\section*{Brown's single-domain theorem for a sphere: what the spherical shape does}

\subsection*{Statement and premises}

A ferromagnetic sphere of radius $R$ has a uniformly magnetised lowest-energy state if
\begin{equation}
R<R_{\mathrm B}=\sqrt3\,q\,l_{\mathrm{ex}},\qquad l_{\mathrm{ex}}=\sqrt{\frac{2A}{\mu_0M_s^2}},
\label{eq:brown}
\end{equation}
where $q$ is the smallest positive root of $j_1'(q)=0$ and $j_1$ is the spherical Bessel function. Numerically $q=$ 2.0816 and $\sqrt3\,q=$ 3.6054. The condition is sufficient: below $R_{\mathrm B}$ uniformity is guaranteed, above it the theorem makes no statement. We call $R_{\mathrm B}$ the guaranteed radius.

The premises are a continuous magnetisation $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$, homogeneous $A$, $M_s$ and uniaxial anisotropy $K\ge0$ with easy axis $\mathbf e$, no applied field, and no surface anisotropy. This page drops one further premise, the spherical shape, and replaces the sphere by a slightly elongated or flattened spheroid of equal volume.

\subsection*{The proof for a general ellipsoid}

Write $K_d=\mu_0M_s^2/2$, so that $l_{\mathrm{ex}}^2=A/K_d$. Let $V$ be the volume, $\langle\cdot\rangle$ the volume average, $\boldsymbol\mu=\langle\mathbf m\rangle$ and
\begin{equation}
v=\langle|\mathbf m-\boldsymbol\mu|^2\rangle=1-|\boldsymbol\mu|^2 .
\end{equation}
The number $v$ lies between 0 and 1 and vanishes for a uniform state. Each energy term has a lower bound in terms of $\boldsymbol\mu$ and $v$.

\textbf{Exchange.} Let $\lambda$ be the lowest nonzero eigenvalue of $-\nabla^2$ in the body with zero normal derivative at the surface (Neumann condition). Every component of $\mathbf m-\boldsymbol\mu$ has zero mean, so the variational principle for $\lambda$ gives
\begin{equation}
\frac{E_{\mathrm{ex}}}{V}=A\langle|\nabla\mathbf m|^2\rangle\ge A\lambda v .
\end{equation}

\textbf{Magnetostatics.} Let $\mathbf H$ be the field of $\mathbf M$, and $\mathbf h$ the field of the same body magnetised uniformly with $M_s\boldsymbol\mu$. In an ellipsoid $\mathbf h=-M_s\mathsf N\boldsymbol\mu$ inside, with the demagnetising tensor $\mathsf N$ of trace 1. Since $\mathbf h$ is a gradient and $\mathbf H+\mathbf M$ has no divergence, integrals over all space obey $\int\mathbf H\cdot\mathbf h=-\int\mathbf M\cdot\mathbf h=M_s^2V\,\boldsymbol\mu\cdot\mathsf N\boldsymbol\mu$. In the same way $\int|\mathbf h|^2=M_s^2V\,\boldsymbol\mu\cdot\mathsf N\boldsymbol\mu$. From $\int|\mathbf H-\mathbf h|^2\ge0$ it follows that
\begin{equation}
\frac{E_d}{V}=\frac{\mu_0}{2V}\int|\mathbf H|^2\ge K_d\,\boldsymbol\mu\cdot\mathsf N\boldsymbol\mu .
\end{equation}

\textbf{Anisotropy.} The variance of $\mathbf m\cdot\mathbf e$ is at most $v$, hence
\begin{equation}
\frac{E_K}{V}=K\left(1-\langle(\mathbf m\cdot\mathbf e)^2\rangle\right)\ge K\left(1-v-(\boldsymbol\mu\cdot\mathbf e)^2\right).
\end{equation}

\textbf{Sum.} A state magnetised uniformly along the unit vector $\mathbf n$ has the energy density
\begin{equation}
w(\mathbf n)=K\left(1-(\mathbf n\cdot\mathbf e)^2\right)+K_d\,\mathbf n\cdot\mathsf N\mathbf n ,\qquad g=\min_{\mathbf n}w(\mathbf n).
\end{equation}
With $\boldsymbol\mu=|\boldsymbol\mu|\mathbf n$ and $|\boldsymbol\mu|^2=1-v$, the magnetostatic and anisotropy bounds add up to $(1-v)\,w(\mathbf n)\ge(1-v)\,g$. Therefore
\begin{equation}
\frac EV\ge g+(A\lambda-g)\,v .
\label{eq:master}
\end{equation}
If $A\lambda>g$, every state with $v>0$ lies above the best uniform state, whose energy density is $g$.

\subsection*{Where the sphere enters}

The shape enters inequality~(\ref{eq:master}) in two places.

\emph{The eigenvalue $\lambda$.} In a sphere $\lambda=q^2/R^2$, from the three modes with angular momentum $l=1$. For $l\ge1$ the centrifugal term raises the lowest eigenvalue with $l$. The radial derivative of an $l=0$ mode is an $l=1$ radial function that vanishes at the surface, so its eigenvalue belongs to the Dirichlet condition and lies above the lowest Neumann value for $l=1$.

\emph{The energy density $g$.} In a sphere $\mathbf n\cdot\mathsf N\mathbf n=1/3$ for all $\mathbf n$. The minimum lies at $\mathbf n=\mathbf e$ and gives $g=K_d/3$ for any $K\ge0$. The condition $Aq^2/R^2>K_d/3$ is then inequality~(\ref{eq:brown}).

The second place also carries the statement that anisotropy can extend the uniform range of a sphere but cannot shrink it. Raising $K$ leaves the energy of the state $\mathbf m=\mathbf e$ unchanged and lowers the energy of no other state. In a spheroid $\mathbf e$ need not be the direction of lowest magnetostatic energy, and this argument is lost. The choice $\mathbf n=\mathbf e$ still gives $g\le K_d\,\mathbf e\cdot\mathsf N\mathbf e$, so for every $K\ge0$ a sufficient condition is
\begin{equation}
\lambda\,l_{\mathrm{ex}}^2>\mathbf e\cdot\mathsf N\mathbf e .
\label{eq:suff}
\end{equation}

\subsection*{First correction}

Take a spheroid with semi-axis $c$ along $z$ and $a$ along $x$ and $y$:
\begin{equation}
c=R\,e^{2s/3},\qquad a=R\,e^{-s/3},\qquad s=\ln\frac ca .
\end{equation}
Here $R$ is the radius of the sphere of equal volume. We work to first order in $s$.

\textbf{Demagnetising factor.} With lengths in units of $R$, $a^2c=1$ and
\begin{equation}
N_z=\frac12\int_0^\infty\frac{dt}{(t+c^2)^{3/2}(t+a^2)} .
\end{equation}
The derivative at $s=0$ is $\frac12\left(-2+\frac23\right)\int_0^\infty(t+1)^{-7/2}dt=-\frac4{15}$. With the trace condition,
\begin{equation}
N_z=\frac13-\frac{4s}{15},\qquad N_x=N_y=\frac13+\frac{2s}{15}.
\end{equation}
If $\mathbf e$ makes the angle $\psi$ with $z$, and $P_2(\cos\psi)=(3\cos^2\psi-1)/2$, then
\begin{equation}
\mathbf e\cdot\mathsf N\mathbf e=\frac13\left[1-\frac{4s}5P_2(\cos\psi)\right].
\end{equation}

\textbf{Eigenvalue.} The coordinates $X=x/a$, $Y=y/a$, $Z=z/c$ map the body onto the unit ball. The Rayleigh quotient becomes
\begin{equation}
\lambda R^2=\frac{\int\left[e^{2s/3}(u_X^2+u_Y^2)+e^{-4s/3}u_Z^2\right]}{\int u^2},
\end{equation}
where subscripts on $u$ denote derivatives. By symmetry the perturbation does not mix the three $l=1$ modes. For the mode $u=f(r)\cos\theta$ with $f(r)=j_1(qr)$, the relative shift of $\lambda$ is therefore
\begin{equation}
\left(\frac23-2p\right)s,\qquad p=\frac{\int u_Z^2}{\int|\nabla u|^2}.
\end{equation}
To find $p$, use $u_Z=f'\cos^2\theta+(f/r)\sin^2\theta$. The angular averages of $\cos^4\theta$, $\cos^2\theta\sin^2\theta$ and $\sin^4\theta$ are $1/5$, $2/15$ and $8/15$. One integration by parts in the mixed term gives
\begin{equation}
\int u_Z^2=4\pi\left[\frac15\int_0^1(r^2f'^2+2f^2)\,dr+\frac{2}{15}f(1)^2\right].
\end{equation}
Let $J=\int_0^1f^2r^2dr$. The radial equation $(r^2f')'+(q^2r^2-2)f=0$, multiplied by $f$ and integrated with $f'(1)=0$, shows that the remaining integral equals $q^2J$. Multiplied by $2rf'$ and integrated, it gives $J=f(1)^2(q^2-2)/(2q^2)$. Since $\int|\nabla u|^2=4\pi q^2J/3$,
\begin{equation}
p=\frac35+\frac4{5(q^2-2)} .
\end{equation}
The mode along $z$ thus has
\begin{equation}
\lambda_z=\frac{q^2}{R^2}(1-\beta s),\qquad \beta=\frac8{15}\,\frac{q^2+1}{q^2-2},
\end{equation}
with $\beta=$ 1.219. The three first-order shifts add up to zero, because by symmetry the integrals of $u_Z^2$ over the three modes add up to $\int|\nabla u|^2$ of one mode. Hence $\lambda_x=\lambda_y=(q^2/R^2)(1+\beta s/2)$.

\textbf{Guaranteed radius.} For an elongated particle, $s>0$, the lowest eigenvalue is $\lambda_z$. Condition~(\ref{eq:suff}) becomes $R<R_1$ with
\begin{equation}
R_1=R_{\mathrm B}\left(1-\kappa s\right),\qquad \kappa=\frac\beta2-\frac25P_2(\cos\psi).
\label{eq:result}
\end{equation}
For a flattened particle, $s<0$, the lowest eigenvalue is $\lambda_x$, and
\begin{equation}
R_1=R_{\mathrm B}\left[1-\left(\frac\beta4+\frac25P_2(\cos\psi)\right)|s|\right].
\end{equation}

The smallest value of $\kappa$ occurs at $\psi=0$:
\begin{equation}
\kappa_{\min}=\frac\beta2-\frac25=\frac{2(8-q^2)}{15(q^2-2)} .
\end{equation}
It is positive because $2<q^2<8$. The smallest coefficient for flattening, at $P_2=-1/2$, is half of it. To first order, a spheroidal distortion of either sign therefore lowers the guaranteed radius for every direction of the easy axis.

\subsection*{Size of the correction in a Co nanoparticle}

We use a model Co particle with assumed values $A=$ 30 pJ/m, $\mu_0M_s=$ 1.8 T and $K=$ 500 kJ/m$^3$. Its exchange length is $l_{\mathrm{ex}}=$ 4.82 nm, and the sphere has $R_{\mathrm B}=$ 17.39 nm. The spheroid has an assumed axis ratio $c/a=$ 1.1, so $s=$ 0.0953. Equation~(\ref{eq:result}) gives:

\begin{center}
\begin{tabular}{lccc}
Easy axis & $\kappa$ & Change of radius (\%) & $R_1$ (nm)\\
\hline
along the long axis & 0.210 & −2.0 & 17.05\\
at $\cos^2\psi=1/3$ & 0.610 & −5.8 & 16.38\\
perpendicular to the long axis & 0.810 & −7.7 & 16.05\\
\end{tabular}
\end{center}

The relative changes depend on the axis ratio and on $\psi$, while $A$ and $M_s$ enter through $R_{\mathrm B}$. The perpendicular easy axis makes the correction 3.9 times as large as the parallel one. In the parallel case the lower eigenvalue is partly compensated by the lower demagnetising factor. In the perpendicular case both changes reduce the radius.

The perpendicular entry would be too pessimistic if the best uniform state turned away from $\mathbf e$. For $\mathbf n$ at angle $\alpha$ to $z$ in the plane of $z$ and $\mathbf e$,
\begin{equation}
w=K_dN_x+\left[K-K_d(N_x-N_z)\right]\cos^2\alpha ,
\end{equation}
and directions out of this plane cost additional anisotropy energy. The state along $\mathbf e$ is the best uniform one if $K>K_d(N_x-N_z)=2K_ds/5$. The right-hand side is 49.1 kJ/m$^3$, below the assumed $K$. Hence $g=K_dN_x$, and using $g$ itself gives the same radius.

Consider a particle with the volume of a sphere of radius 16.5 nm. As a sphere it satisfies $R<R_{\mathrm B}$, and its lowest-energy state is uniform. Elongated to the axis ratio above with the easy axis along $z$, it still satisfies the first-order condition. With the easy axis perpendicular to $z$, it has $R>R_1$, and inequality~(\ref{eq:master}) no longer decides whether its lowest-energy state is uniform.

The axis ratio $c/a$ is varied in the plot of the first-order guaranteed radius $R_1$, for three directions of the easy axis at fixed $A=$ 30 pJ/m and $\mu_0M_s=$ 1.8 T. All three curves peak at the sphere, and their order reverses there: an easy axis along $z$ gives the smallest reduction for elongation and the largest for flattening. The horizontal line marks the particle with the volume of a sphere of radius 16.5 nm, for which condition~(\ref{eq:suff}) holds to first order wherever a curve lies above the line.

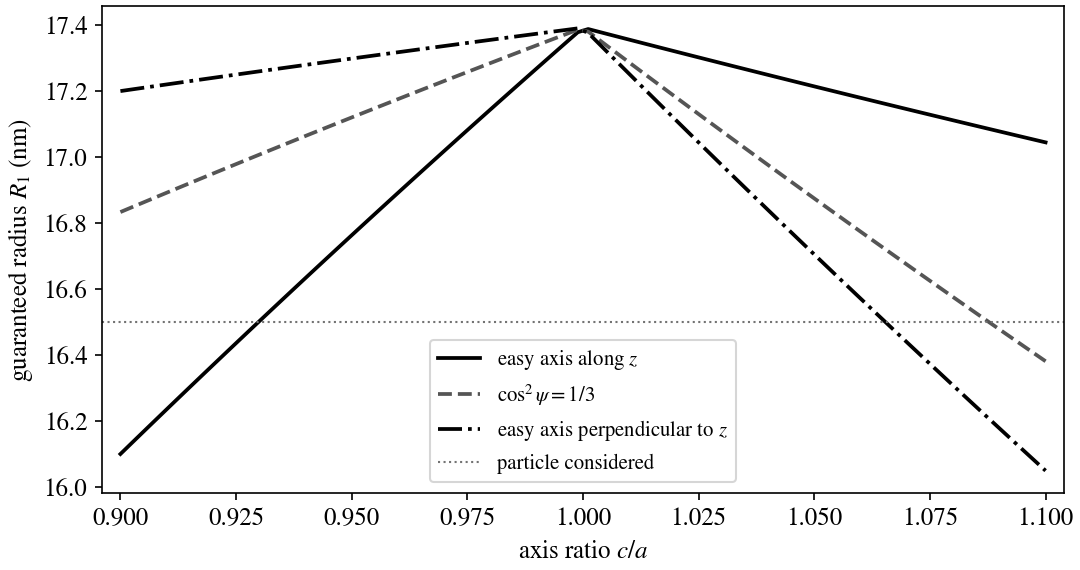

